# How large is the interface dipole, and when is a linear rule enough?

When two semiconductors are joined, some charge crosses the interface, and the resulting dipole reduces the mismatch between their energy bands. Call the mismatch of the two mid-gap energies $D_0$ before this charge is counted, and $D$ once charge and potential agree with each other. A common shortcut sets $D = S D_0$, with a constant $S$ taken from very small offsets.

The figure tests the shortcut on a model junction of two-band chains. The left gap is 3.35 eV; the right gap is $G_2$. Panel (a) has a logarithmic energy axis, so its heights are best turned into numbers before they are compared.

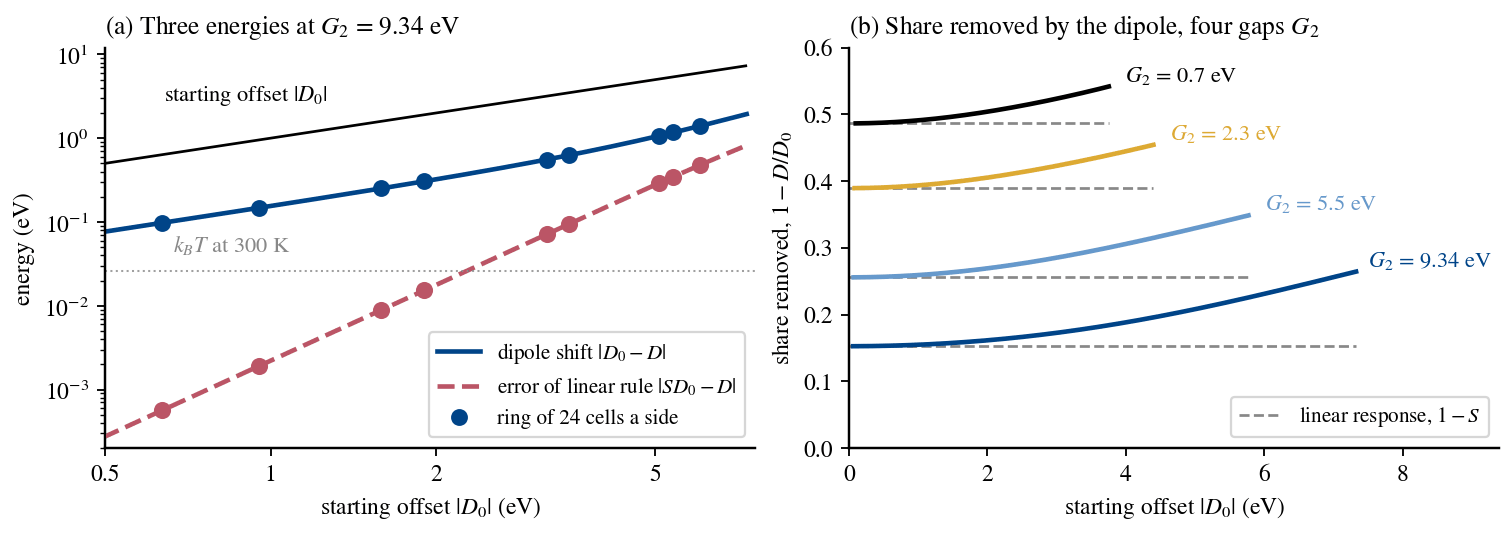

Here are the blue and salmon lines of panel (a), read at the four labelled offsets. Expect an uncertainty of 10 to 20 % in each reading.

| Starting offset $\lvert D_0\rvert$ (eV) | Dipole shift (eV) | Error of linear rule (eV) | Error / shift |
|---:|---:|---:|---:|
| 0.5 | 0.08 | 0.0003 | 0.4 % |
| 1 | 0.15 | 0.002 | 1 % |
| 2 | 0.32 | 0.018 | 6 % |
| 5 | 1.0 | 0.3 | 30 % |

## Two columns that grow differently

From the first row to the last, the offset grows tenfold. The dipole shift grows about twelvefold, so it stays nearly proportional to the offset. The error grows a thousandfold, which is the cube of ten.

The cube has a reason. In these chains, reversing the sign of the offset reverses the charge transfer and changes nothing else. A quadratic term is therefore forbidden, and the first correction to the linear rule is cubic. Bands without this symmetry could add a quadratic term, and the rule would then fail sooner.

The table condenses into two estimates for $G_2 = 9.34$ eV, with all energies in eV:

$$\text{shift} \approx 0.15\,|D_0|, \qquad \text{error} \approx 0.002\,|D_0|^3 .$$

The first is for small offsets; by 5 eV it gives only 0.75 eV. The missing part is the error of the linear rule, which the third column puts at 0.3 eV, in agreement within the reading precision.

## What can be neglected

Thermal energy at room temperature, 0.026 eV, is a useful yardstick. The dipole shift lies above it across all of panel (a). By the first estimate, it would sink to that level only near $0.026/0.15 \approx 0.17$ eV, beyond the left edge. Over the drawn range, then, the dipole has to be included.

The curvature is another matter. Find where the salmon line crosses the dotted one, between the third and fourth rows of the table. To the left of that offset, the linear rule errs by less than the thermal energy. At twice that offset, the cubic law makes the error eight times larger, about 0.2 eV, which is no longer a detail in a band line-up.

## The gap sets the larger scale

Panel (b) divides the shift by the starting offset. Compare the curves at 3.7 eV, close to the end of the black one. It stands near 0.54, while the dark blue one stands near 0.18: a factor of three between the narrowest and the widest gap. At the same offset, the black curve has risen only about 0.05 above its dashed line, and the dark blue one about 0.03.

So in this range, the choice of material matters far more than the curvature. Charge crosses through the tails of electron states that reach into the neighbour's gap, and a wider gap shortens those tails. The calculation keeps the potential step per transferred electron fixed at 7.2 eV. A wider-gap material would also screen less and raise that step, which would bring the four curves closer together.

A run of the calculation behind this needed 1.8 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
